# Sheet resistance of a partly agglomerated germanide film: limits and scaling

## 1. Model and dimensionless groups

An intact germanide film has thickness $t_0$, resistivity $\rho$, sheet resistance $R_{s0}=\rho/t_0$ and sheet conductance $G_0=1/R_{s0}$. Agglomeration opens holes in it. Wanted: $Y=R_s/R_{s0}$ for a square of side $L$, with electrodes covering two opposite sides.

Premises:

1. Circular openings of radius $a$, with vertical walls, cover a random area fraction $f$.
2. Germanide volume is conserved. The remaining film has the uniform thickness $t=t_0/(1-f)$.
3. Conduction is ohmic and isotropic, and $\rho$ is independent of thickness.
4. Openings and substrate carry no current.
5. The sample is large: $a/L\to0$.
6. Symmetric effective medium: a patch of either kind, film or opening, is treated as a disc in a uniform sheet of conductance $G_e=1/R_s$.

Relaxing premise 3 adds a length $\ell$ that sets the thickness dependence of the resistivity. Relaxing premise 4 adds an underlying layer of sheet resistance $R_u$, joined to the film through a contact resistivity $\rho_c$ (resistance times area).

The nine quantities $R_s,\rho,t_0,a,L,f,\ell,R_u,\rho_c$ involve two independent dimensions, resistance and length. Buckingham's theorem leaves seven groups:

$$Y=\Phi\left(f,\ \frac{t_0}{a},\ \frac{a}{L},\ \lambda,\ s,\ z\right),$$

$$\lambda=\frac{\ell}{t_0},\qquad s=\frac{R_{s0}}{R_u},\qquad z=\frac{a}{L_T},\qquad L_T=\sqrt{\frac{\rho_c}{R_{s0}+R_u}}.$$

Here $L_T$ is the transfer length.

Under premises 1–4 a potential independent of height satisfies the conditions on the top face, the bottom face and the walls. The problem is two-dimensional, and $t_0/a$ drops out. Premise 5 removes $a/L$. The basic model therefore has one variable, $f$.

## 2. The basic result

Place a disc of sheet conductance $G_i$ in the sheet $G_e$, with a uniform field $E$ far away. Use polar coordinates $(r,\theta)$, with $\theta$ measured from the field. Laplace's equation is solved by

$$V_{\rm out}=-E\left(r-\beta\frac{a^2}{r}\right)\cos\theta,\qquad V_{\rm in}=-E(1-\beta)\,r\cos\theta.$$

The potential is continuous at $r=a$. Continuity of the radial current requires $G_e(1+\beta)=G_i(1-\beta)$, so

$$\beta=\frac{G_i-G_e}{G_i+G_e}.$$

The interior field is $(1-\beta)E$. Self-consistency demands that its area average be $E$, so $\beta$ averages to zero. With $G_1$ for covered patches and $G_2$ for openings,

$$(1-f)\frac{G_1-G_e}{G_1+G_e}+f\,\frac{G_2-G_e}{G_2+G_e}=0. \tag{1}$$

Clear the denominators:

$$G_e^2-(1-2f)(G_1-G_2)\,G_e-G_1G_2=0. \tag{2}$$

As $G_2\to0$ the positive root tends to $(1-2f)G_1$ for $f<1/2$, and to zero for $f\ge1/2$. The model's percolation threshold is $f=1/2$. Premises 2 and 3 give $G_1=G_0/(1-f)$. Under premises 1–6,

$$\boxed{\,Y=\frac{R_s}{R_{s0}}=\frac{1-f}{1-2f},\qquad 0\le f<\tfrac12\,} \tag{3}$$

## 3. Area fraction

**Small $f$.** The excess $Y-1=f/(1-2f)$ is a geometric series:

$$Y=1+f+2f^2+4f^3+\dots$$

The linear coefficient is $2-1$. Perforation, through the factor $1/(1-2f)$, contributes $+2$. Thickening, through the factor $1-f$, contributes $-1$. The linear estimate $Y-1\approx f$ misses the fraction $2f$ of the excess.

**Near threshold.** Put $\delta=\tfrac12-f$. Equation (3) becomes

$$Y=\frac{1}{4\delta}+\frac12.$$

The divergence is a simple pole, and the correction is a constant. At threshold $t=2t_0$, which halves the amplitude $1/(2\delta)$ of an unthickened film.

**Crossover.** The linear term $f$ equals the sum of all higher terms, $2f^2/(1-2f)$, at $f=1/4$, where $Y=3/2$. The resistance doubles at $f=1/3$.

**Inversion.** Since $dY/df=(1-2f)^{-2}>0$, each $Y\ge1$ belongs to one fraction:

$$f=\frac{Y-1}{2Y-1}. \tag{4}$$

A small error $\Delta Y$ produces $\Delta f=(1-2f)^2\,\Delta Y$.

## 4. Thickness-dependent resistivity

Replace premise 3 by the assumed law $\rho(t)\propto1+\ell/t$, with $\rho(t_0)=\rho$. Thickening now multiplies (3) by $[1+\lambda(1-f)]/(1+\lambda)$. Subtracting unity,

$$Y-1=\frac{f}{1-2f}\,Q,\qquad Q=\frac{1+\lambda f}{1+\lambda}=f+\frac{1-f}{1+\lambda}. \tag{5}$$

- **$\lambda\ll1$:** $Q=1-(1-f)\lambda+O(\lambda^2)$. Equation (3) is recovered, with a reduced excess.
- **$\lambda\to\infty$:** $Q=f+(1-f)/\lambda+O(\lambda^{-2})$. The excess tends to $f^2/(1-2f)$. The local conductance now grows as $t^2$, so thickening cancels perforation at first order in $f$.
- **Crossovers:** at $\lambda=1$, $Q$ is halfway between its limits. At $\lambda=1/f$, the two terms of the numerator $1+\lambda f$ are equal.

Since $Q>0$, openings raise the resistance for every $\lambda$.

## 5. Conducting underlayer, perfect contact

Restore premise 3 and relax premise 4. Treat the underlayer as a uniform sheet that continues beneath the openings. Take $\rho_c\to0$, so both layers share one potential:

$$G_1=G_0\left(\frac{1}{1-f}+s\right),\qquad G_2=sG_0.$$

Keep $R_{s0}$ as the value of the bare intact film, and write $g=G_e/G_0=1/Y$. Equation (2) becomes $g^2-bg-c=0$, with

$$g=\frac{b+\sqrt{b^2+4c}}{2},\qquad b=\frac{1-2f}{1-f},\qquad c=s\left(s+\frac{1}{1-f}\right). \tag{6}$$

The intact stack has $g=1+s$.

**Small $s$, below threshold.** For $b>0$ and $4c\ll b^2$, $g=b+c/b+\dots$, so

$$Y=\frac{1-f}{1-2f}\left[1-\frac{(1-f)\,s}{(1-2f)^2}+O(s^2)\right]. \tag{7}$$

Premise 4 thus amounts to $s\ll(1-2f)^2/(1-f)$, a condition that tightens as $f$ approaches $1/2$.

**Small $s$, above threshold.** For $b<0$, $g=c/|b|-c^2/|b|^3+\dots$, so

$$Y=\frac{2f-1}{s}\left[1+\frac{4f(1-f)^2s}{(2f-1)^2}+O(s^2)\right]. \tag{8}$$

At leading order $R_s=(2f-1)R_u$. The germanide acts as short-circuiting islands, and $\rho$ drops out.

**At threshold.** Here $b=0$ and $g=\sqrt{s(s+2)}$:

$$Y=\frac{1}{\sqrt{2s}}\left[1-\frac s4+O(s^2)\right]. \tag{9}$$

The pole is replaced by the finite value $R_s\approx\sqrt{R_{s0}R_u/2}$.

**Crossover in $f$.** Near threshold the corrections in (7) and (8) both have the magnitude $s/(8\delta^2)$. This suggests the variable $x=\delta/\delta_\times$, with $\delta_\times=\sqrt{s/2}$. For $s\to0$ at fixed $x$, $b\to4\delta$ and $c\to2s$, so

$$g\simeq\sqrt{2s}\left(x+\sqrt{1+x^2}\right).$$

Curves for different small $s$ collapse onto this function. The threshold is rounded over $|f-\tfrac12|\lesssim\delta_\times$.

The sharp corner at $f=1/2$, where the bare film of (3) stops conducting, becomes a smooth bend that widens as $s$ grows. The curves show $g=1/Y$ against $f$, without an underlayer and from (6) with perfect contact for $s=$ 0.002, 0.02 and 0.1. With the underlayer they start at $1+s$, cross the threshold at $\sqrt{s(s+2)}$ and keep a finite tail beyond it.

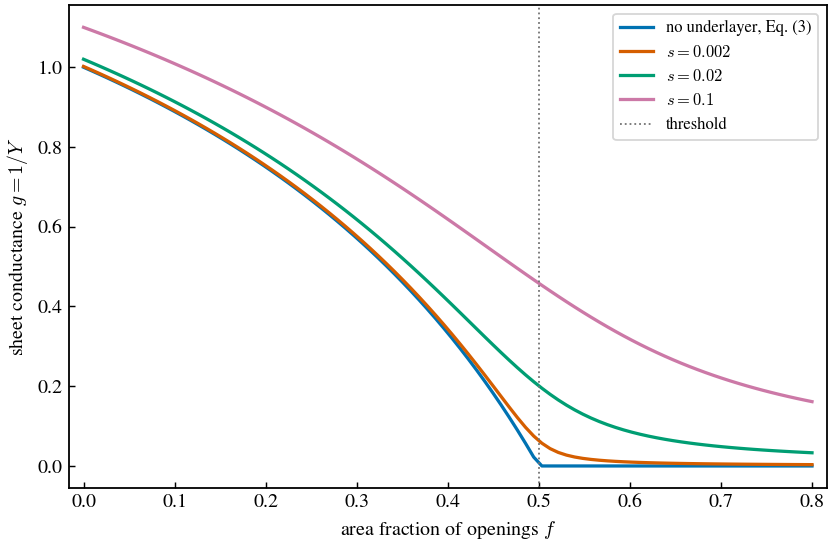

**Large $s$.** Complete the square under the root in (6) and expand:

$$g=s+1-\frac{f}{2(1-f)\,s}+O(s^{-2}).$$

The term $s+1$ is the area average of the local conductance, which volume conservation holds fixed. The relative rise of the stack resistance falls off as $f/[2(1-f)s^2]$.

**Crossover in $s$.** Define the initial slope $m$ by $R_s(f)/R_s(0)=1+mf+O(f^2)$. Differentiating $g^2-bg-c=0$ at $f=0$ gives $dg/df=-1/(1+2s)$. Hence, for perfect contact ($z\to\infty$),

$$m_\infty=\frac{1}{(1+s)(1+2s)}. \tag{10}$$

The slope is half that of (3) at $s=(\sqrt{17}-3)/4$.

## 6. Finite contact resistivity

Work to first order in $f$, with isolated openings. Treat both layers as sheets, with potentials $V_f$ (film) and $V_u$ (underlayer). Let the walls of the openings carry no current.

The current density across the interface is $D/\rho_c$, with $D=V_f-V_u$. Charge conservation in the covered region reads

$$G_0\nabla^2V_f=D/\rho_c,\qquad sG_0\nabla^2V_u=-D/\rho_c.$$

The weighted mean $U=(V_f+sV_u)/(1+s)$ is harmonic, and $\nabla^2D=D/L_T^2$. Outside one opening,

$$U=-E\left(r-\beta\frac{a^2}{r}\right)\cos\theta,\qquad D=(1+s)\,Ea\,d\,\frac{K_1(r/L_T)}{K_1(z)}\cos\theta,$$

where $K_n$ are modified Bessel functions. Inside, $V_u=-AEr\cos\theta$. The constants $\beta$, $d$ and $A$ are to be found. At the rim $\partial_rD=-\kappa D/a$, with

$$\kappa=1+z\,\frac{K_0(z)}{K_1(z)}>1.$$

Use $V_f=U+sD/(1+s)$ and $V_u=U-D/(1+s)$. The three rim conditions are zero radial film current, continuous $V_u$ and continuous underlayer current:

$$1+\beta+s\kappa d=0,\qquad A=1-\beta+d,\qquad A=1+\beta-\kappa d.$$

The last two give $d=2\beta/(1+\kappa)$. The first then gives

$$\beta=-\frac{\kappa+1}{(1+2s)\kappa+1}.$$

Far away $D$ decays exponentially, so the opening acts as a disc with this $\beta$. To first order in $f$, (1) gives $G_e=G_1(1+2\beta f)$, with $G_1=G_0(1+s+f)$. Therefore

$$m=-2\beta-\frac{1}{1+s}=\frac{\kappa+1+2s}{(1+s)\,[(1+2s)\kappa+1]}. \tag{11}$$

**Small openings, $z\ll1$.** Here $\kappa-1\simeq z^2[\ln(2/z)-\gamma]$, with Euler's constant $\gamma$:

$$m\simeq m_0\left[1-\frac{s}{1+s}\,z^2\left(\ln\frac2z-\gamma\right)\right],\qquad m_0=\frac{1}{1+s}.$$

The limit $m_0$ is the slope of two uncoupled sheets in parallel, for which $g=b+s$.

**Large openings, $z\gg1$.** Here $\kappa\simeq z$:

$$m\simeq m_\infty\left[1+\frac{4s(1+s)}{(1+2s)\,z}\right].$$

Equation (10) is recovered, with a correction proportional to $L_T/a$.

**Crossover.** From (11),

$$\frac{m-m_\infty}{m_0-m_\infty}=\frac{2(1+s)}{(1+2s)\kappa+1}.$$

The slope is halfway between its limits at the $z_\times$ that solves $\kappa=2+1/(1+2s)$. Since $\kappa>1$, $m$ lies between $m_\infty$ and $m_0$. The contact resistivity can change the slope by at most the factor $1+2s$.

## 7. Finite sample

Return to premises 1–4 and work to first order in $f$. Place the openings independently, and keep the displaced germanide inside the square. Take $a\ll L$ and leave out edge effects, so each opening adds $\pi a^2/L^2$ to $Y$.

The number of openings is Poisson distributed, with mean and variance $N=fL^2/(\pi a^2)$. The standard deviation of $Y$ between samples is

$$\sigma_Y=\frac{f}{\sqrt N}=\sqrt{\pi f}\,\frac aL.$$

- **$N\gg1$:** the scatter is the fraction $N^{-1/2}$ of the mean excess.
- **$N\ll1$:** a sample is intact with probability $e^{-N}=1-N+\dots$
- **Crossover:** $N=1$ at $L_\times=a\sqrt{\pi/f}$.

## 8. Numbers for a model NiGe film

Given: $f=$ 0.05 and $L=$ 100 µm. The following parameters are assumed, so results that use them belong to the model:

- film: $\rho=$ 2 × 10⁻⁵ Ω cm, $t_0=$ 20 nm, $\ell=$ 5 nm;
- openings: $a=$ 500 nm;
- doped germanium underlayer: $R_u=$ 500 Ω, $\rho_c=$ 10⁻⁷ Ω cm².

**Basic result.** Equation (3) needs none of these parameters and gives $Y=$ 1.056. The rise is 5.56 %, against 5 % from the linear term and 5.50 % through second order. Without thickening it would be 11.1 %. The model film thickens to 21.05 nm.

**Sheet resistances**, in ohms per square:

| Case | Intact | With openings | Rise (%) |
|---|---|---|---|
| Basic model, (3) | 10.00 | 10.56 | 5.56 |
| Thickness-dependent $\rho$, (5) | 10.00 | 10.45 | 4.50 |
| Underlayer, perfect contact, (6) | 9.804 | 10.31 | 5.21 |
| Underlayer, uncoupled, $g=b+s$ | 9.804 | 10.34 | 5.44 |

With these parameters the thickness dependence reduces the rise more than the underlayer does. Inverting the second row with (4) would return $f=$ 0.0413, an underestimate.

**Position relative to the crossovers:**

| Quantity | Value | Crossover | Side |
|---|---|---|---|
| $f$ | 0.05 | $1/4$ | dilute |
| $\lambda$ | 0.25 | $1$ | weak thickness dependence |
| $s$ | 0.020 | 0.281 | film dominates |
| $\delta$ | 0.45 | 0.10 | outside the rounded threshold |
| $z$ | 3.57 | 2.35 | nearer perfect contact |
| $L$ (µm) | 100 | 3.96 | many openings |

**Contact.** The transfer length is 140 nm. Equation (11) gives $m=$ 0.957, between $m_\infty=$ 0.943 and $m_0=$ 0.980. The halfway point would be reached at $\rho_c=$ 2.3 × 10⁻⁷ Ω cm².

**Scatter.** The square holds on average 637 openings. The scatter $\sigma_Y$ is 0.20 percentage points of the rise.

**Further agglomeration**, at the same $s$ and with perfect contact:

| $f$ | $Y$ without underlayer | $Y$ from (6) | Limiting form |
|---|---|---|---|
| $1/4$ | $3/2$ | 1.418 | 1.410 from (7) |
| $1/2$ | infinite | 4.975 | 4.975 from (9) |
| $3/4$ | infinite | 25.37 | 25.38 from (8) |